\section{Oxide-wall thickness formed on a void during cooling}

A void in a cooling silicon crystal collects dissolved oxygen, and the collected atoms form an oxide wall on its surface. The thickness of this wall follows from three steps: the diffusion current into the void, the conversion of captured atoms into thickness, and the integration of the diffusivity over the cooling path.

\subsection{Premises and conventions}

Temperatures are absolute, $k$ is the Boltzmann constant, and concentrations are numbers of atoms per volume. The premises are as follows.

\begin{enumerate}
\item The void is an isolated sphere of radius $R$ in an unbounded crystal. At time $t=0$ it has no oxide wall, and the dissolved oxygen has the uniform concentration $C_O$. Far from the void the concentration keeps this value.
\item The crystal cools linearly from $T_0$ to $T_f$ at the rate $q>0$:
\begin{equation}
T(t)=T_0-qt .
\label{eq:cool}
\end{equation}
\item Oxygen moves by diffusion with the diffusivity
\begin{equation}
D_O(T)=D_0\exp\left(-\frac{E_O}{kT}\right),
\label{eq:arr}
\end{equation}
where $E_O$ is the migration energy and $D_0$ is a constant.
\item Capture is diffusion-limited: each oxygen atom that reaches the void surface enters the oxide at once. The solubility of oxygen in equilibrium with the oxide is neglected, so the concentration at $r=R$ is zero.
\item Each captured oxygen atom adds the oxide volume $W_O$. For the composition SiO$_2$, $W_O$ is half the volume per formula unit.
\item The wall is uniform and thin, with thickness $\delta\ll R$.
\end{enumerate}

\subsection{The diffusion current into the void}

The diffusivity depends on time through the temperature but does not depend on position. The concentration $C(r,t)$ therefore obeys
\begin{equation}
\frac{\partial C}{\partial t}=D_O(T(t))\,\frac{1}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial C}{\partial r}\right),\qquad r>R .
\label{eq:diff}
\end{equation}
The time dependence of the coefficient is removed by the new variable
\begin{equation}
s(t)=\int_0^t D_O(T(t'))\,dt' ,
\label{eq:s}
\end{equation}
which has the dimension of an area. Since $\partial/\partial t=D_O\,\partial/\partial s$, equation \eqref{eq:diff} becomes a diffusion equation with unit diffusivity in $s$.

Write the concentration as
\begin{equation}
C(r,s)=C_O\left[1-\frac{R}{r}\,v(r,s)\right].
\end{equation}
For a function of the form $v/r$, the radial operator gives $(1/r)\,\partial^2v/\partial r^2$. Hence
\begin{equation}
\frac{\partial v}{\partial s}=\frac{\partial^2 v}{\partial r^2},\qquad v(R,s)=1,\qquad v(r,0)=0,\qquad v\to0\ \text{for}\ r\to\infty .
\end{equation}
These conditions are met by
\begin{equation}
v=\operatorname{erfc}(z),\qquad z=\frac{r-R}{2\sqrt{s}} .
\end{equation}
Indeed, both $\partial v/\partial s$ and $\partial^2v/\partial r^2$ equal $z\,e^{-z^2}/(\sqrt{\pi}\,s)$. The concentration is therefore
\begin{equation}
C(r,s)=C_O\left[1-\frac{R}{r}\operatorname{erfc}\left(\frac{r-R}{2\sqrt{s}}\right)\right].
\label{eq:profile}
\end{equation}

Differentiation at the surface gives two terms, one from the factor $1/r$ and one from the error function:
\begin{equation}
\left.\frac{\partial C}{\partial r}\right|_{r=R}=C_O\left(\frac{1}{R}+\frac{1}{\sqrt{\pi s}}\right).
\label{eq:grad}
\end{equation}
By Fick's first law the inward flux is $D_O\,\partial C/\partial r$. The number $N$ of captured atoms thus grows at the rate
\begin{equation}
\frac{dN}{dt}=4\pi R^2D_O\left.\frac{\partial C}{\partial r}\right|_{r=R},
\qquad\text{or}\qquad
\frac{dN}{ds}=4\pi R^2C_O\left(\frac1R+\frac{1}{\sqrt{\pi s}}\right).
\end{equation}
Let $S$ be the value of $s$ at the end of cooling. Integration from $0$ to $S$ yields
\begin{equation}
N=4\pi R\,C_O S\left(1+\frac{2R}{\sqrt{\pi S}}\right).
\label{eq:N}
\end{equation}
The first term belongs to the stationary profile $C=C_O(1-R/r)$. The second comes from the initial depletion of the oxygen next to the void. Its relative size is $2R/\sqrt{\pi S}$, so it drops out when $R\ll\sqrt S$.

\subsection{From captured atoms to thickness}

The oxide volume is $W_ON$. For a thin wall it equals the surface area times the thickness, $4\pi R^2\delta$. Equation \eqref{eq:N} then gives
\begin{equation}
\delta=\frac{W_OC_OS}{R}\left(1+\frac{2R}{\sqrt{\pi S}}\right).
\label{eq:deltaS}
\end{equation}
In the stationary term the number of captured atoms is proportional to $R$, while the area to be covered is proportional to $R^2$. This is the origin of the factor $1/R$: under the same cooling, a smaller void acquires a thicker wall as long as the wall remains thin.

\subsection{The integral over the cooling path}

From \eqref{eq:cool}, $dt=-dT/q$. Reversing the limits of integration removes the minus sign:
\begin{equation}
S=\frac1q\int_{T_f}^{T_0}D_O(T)\,dT=\frac{J(T_0)-J(T_f)}{q},\qquad J(T)=\int_0^{T}D_O(T')\,dT' .
\label{eq:S}
\end{equation}
To evaluate $J$, differentiate the product $kT^2D_O/E_O$. Since $dD_O/dT=D_OE_O/(kT^2)$,
\begin{equation}
\frac{d}{dT}\left[\frac{kT^2}{E_O}D_O(T)\right]=D_O(T)\left(1+\frac{2kT}{E_O}\right).
\label{eq:identity}
\end{equation}
The bracket on the left vanishes for $T\to0$. Integrating from $0$ to $T_0$ gives
\begin{equation}
\frac{kT_0^2}{E_O}D_O(T_0)=J(T_0)+\int_0^{T_0}\frac{2kT}{E_O}D_O(T)\,dT .
\end{equation}
The last integral is positive. Because $T\le T_0$ in its integrand, it is also smaller than $(2kT_0/E_O)J(T_0)$. These two facts enclose $J$:
\begin{equation}
\frac{1}{1+2kT_0/E_O}\,\frac{kT_0^2}{E_O}D_O(T_0)<J(T_0)<\frac{kT_0^2}{E_O}D_O(T_0).
\label{eq:bounds}
\end{equation}
For $kT_0\ll E_O$ the two bounds coincide to leading order, and
\begin{equation}
J(T_0)\simeq\frac{kT_0^2}{E_O}D_O(T_0).
\label{eq:J}
\end{equation}

The part $J(T_f)$ can be dropped if the crystal is cooled far enough. Applying \eqref{eq:J} at both temperatures gives the leading-order ratio
\begin{equation}
\frac{J(T_f)}{J(T_0)}\simeq\left(\frac{T_f}{T_0}\right)^2\exp\left[-\frac{E_O}{k}\left(\frac1{T_f}-\frac1{T_0}\right)\right],
\label{eq:tail}
\end{equation}
and the premise is that this ratio is much smaller than one.

\subsection{Result}

Inserting $S\simeq J(T_0)/q$ into the stationary term of \eqref{eq:deltaS} gives the wall thickness
\begin{equation}
\boxed{\;\delta_0=\frac{W_O\,C_O\,D_O(T_0)\,k\,T_0^2}{R\,E_O\,q}\;}
\label{eq:result}
\end{equation}
The result can be read as growth at the fixed temperature $T_0$ for the effective time
\begin{equation}
t_{\rm eff}=\frac{kT_0^2}{E_O\,q},\qquad \delta_0=\frac{W_OC_OD_O(T_0)}{R}\,t_{\rm eff}.
\label{eq:teff}
\end{equation}
During this time the crystal cools by $kT_0^2/E_O$. Halving the cooling rate doubles the effective time and hence the thickness. The dependence on the starting temperature follows from the logarithmic derivative at fixed $C_O$, $R$ and $q$:
\begin{equation}
\frac{d\ln\delta_0}{d\ln T_0}=2+\frac{E_O}{kT_0}.
\label{eq:sens}
\end{equation}
For $kT_0\ll E_O$ this exponent is large, so the thickness responds far more strongly to a relative change of $T_0$ than to the same relative change of $q$.

\subsection{Corrections for finite wall thickness and solubility}

\paragraph{Finite wall thickness.} Oxidation consumes silicon, so the wall may extend on both sides of the original void surface. Let a fraction $f$ of its thickness, $0\le f\le1$, lie outside the radius $R$. The wall then fills the shell between $R-(1-f)\delta$ and $R+f\delta$, whose volume is
\begin{equation}
V=4\pi\left[R^2\delta+(2f-1)R\delta^2+\left(f^2-f+\tfrac13\right)\delta^3\right].
\label{eq:shell}
\end{equation}
With a stationary profile around the outer radius, $dV/ds=4\pi W_OC_O(R+f\delta)$. Set $y=\delta/R$ and $\zeta=W_OC_Os/R^2$. Then
\begin{equation}
\frac{d\zeta}{dy}=\frac{1+2(2f-1)y+(3f^2-3f+1)y^2}{1+fy}=1+(3f-2)y+O(y^2).
\end{equation}
Integration gives $\zeta=y+\tfrac12(3f-2)y^2+O(y^3)$, and inversion gives
\begin{equation}
y=\zeta\left[1+\left(1-\tfrac32f\right)\zeta+O(\zeta^2)\right].
\label{eq:curv}
\end{equation}
At the end of cooling $\zeta\simeq\delta_0/R$. Since $|1-\tfrac32f|\le1$ for the allowed values of $f$, the first-order relative correction is at most $\delta_0/R$ in magnitude.

\paragraph{Finite solubility.} Let the concentration at the void surface be the solubility
\begin{equation}
C_s(T)=C_s(T_0)\exp\left[-\frac{E_S}{k}\left(\frac1T-\frac1{T_0}\right)\right],\qquad E_S>0,
\end{equation}
with $C_s(T_0)<C_O$. The solubility falls on cooling, so the oxygen remains supersaturated and the wall does not dissolve. For this estimate the profile is taken as stationary at each temperature:
\begin{equation}
C(r)=C_O-\left(C_O-C_s\right)\frac Rr .
\end{equation}
Its gradient at the surface is $(C_O-C_s)/R$, so
\begin{equation}
\delta_s=\frac{W_O}{Rq}\int_{T_f}^{T_0}D_O(T)\left[C_O-C_s(T)\right]dT .
\label{eq:solint}
\end{equation}
The product $D_OC_s$ again has Arrhenius form, with activation energy $E_O+E_S$. Evaluating each term as in \eqref{eq:J} gives
\begin{equation}
\delta_s\simeq\delta_0\left[1-\frac{C_s(T_0)}{C_O}\,\frac{E_O}{E_O+E_S}\right].
\label{eq:sol}
\end{equation}
The solubility thus lowers the thickness, and \eqref{eq:result} is recovered for $C_s(T_0)\ll C_O$.

\subsection{Numerical illustration}

Consider low-oxygen magnetic Czochralski silicon with $C_O=$ 2 × 10¹⁷ cm$^{-3}$. A void of radius 30 nm is cooled from 1250 K to 900 K at 0.01 K/s. The model uses the assumed parameters $W_O=$ 0.022 nm$^3$, $D_0=$ 0.1 cm$^2$/s and $E_O=$ 2.5 eV. The resulting thicknesses are those of this model.

The diffusivity at the start is
\begin{equation}
D_O(T_0)=D_0\exp\left(-\frac{E_O}{kT_0}\right),
\end{equation}
which evaluates to 8.33 × 10⁻¹² cm$^2$/s. The effective cooling interval $kT_0^2/E_O$ is 53.9 K, and the effective time is 5390 s. Equation \eqref{eq:result} then gives

\begin{center}
$\delta_0=$ 0.658 nm.
\end{center}

This value is an average thickness, defined as oxide volume divided by void area. The premises can be checked with the same inputs:

\begin{itemize}
\item The ratio $\delta_0/R$ is 0.022, which bounds the first-order correction for finite wall thickness.
\item The transient term in \eqref{eq:deltaS} has the relative size 0.017.
\item The ratio \eqref{eq:tail}, which measures the part of the integral below $T_f$, is 6.2 × 10⁻⁵.
\item Numerical integration of \eqref{eq:S} gives 0.923 times the leading-order value of $S$. With this integral and the transient term, \eqref{eq:deltaS} gives a thickness of 0.617 nm.
\end{itemize}

For the solubility, assume $C_s(T_0)=$ 6 × 10¹⁶ cm$^{-3}$ and $E_S=$ 1.5 eV. Equation \eqref{eq:sol} then lowers $\delta_0$ by the fraction 0.188, to 0.534 nm. In this example the solubility correction is larger than each of the other corrections listed. The thickness with solubility neglected, 0.658 nm, is therefore a leading estimate whose largest listed correction comes from the low oxygen supersaturation at $T_0$.

Growth along the cooling path, with and without solubility, is compared with growth at the fixed temperature $T_0$ that stops after the time $t_{\rm eff}$. The thickness from the stationary current is plotted against the temperature drop $T_0-T$ for $R=$ 30 nm, $T_0=$ 1250 K and $q=$ 0.01 K/s, with the other parameters as above. Both cooling curves level off well before 900 K; the one without solubility ends slightly below $\delta_0$, and solubility lowers the final thickness further.

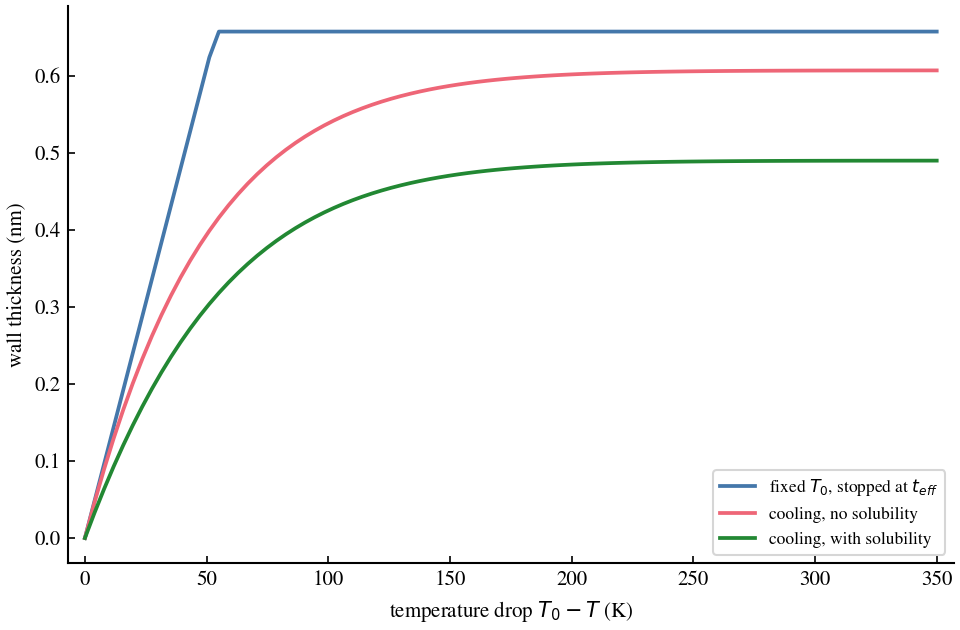

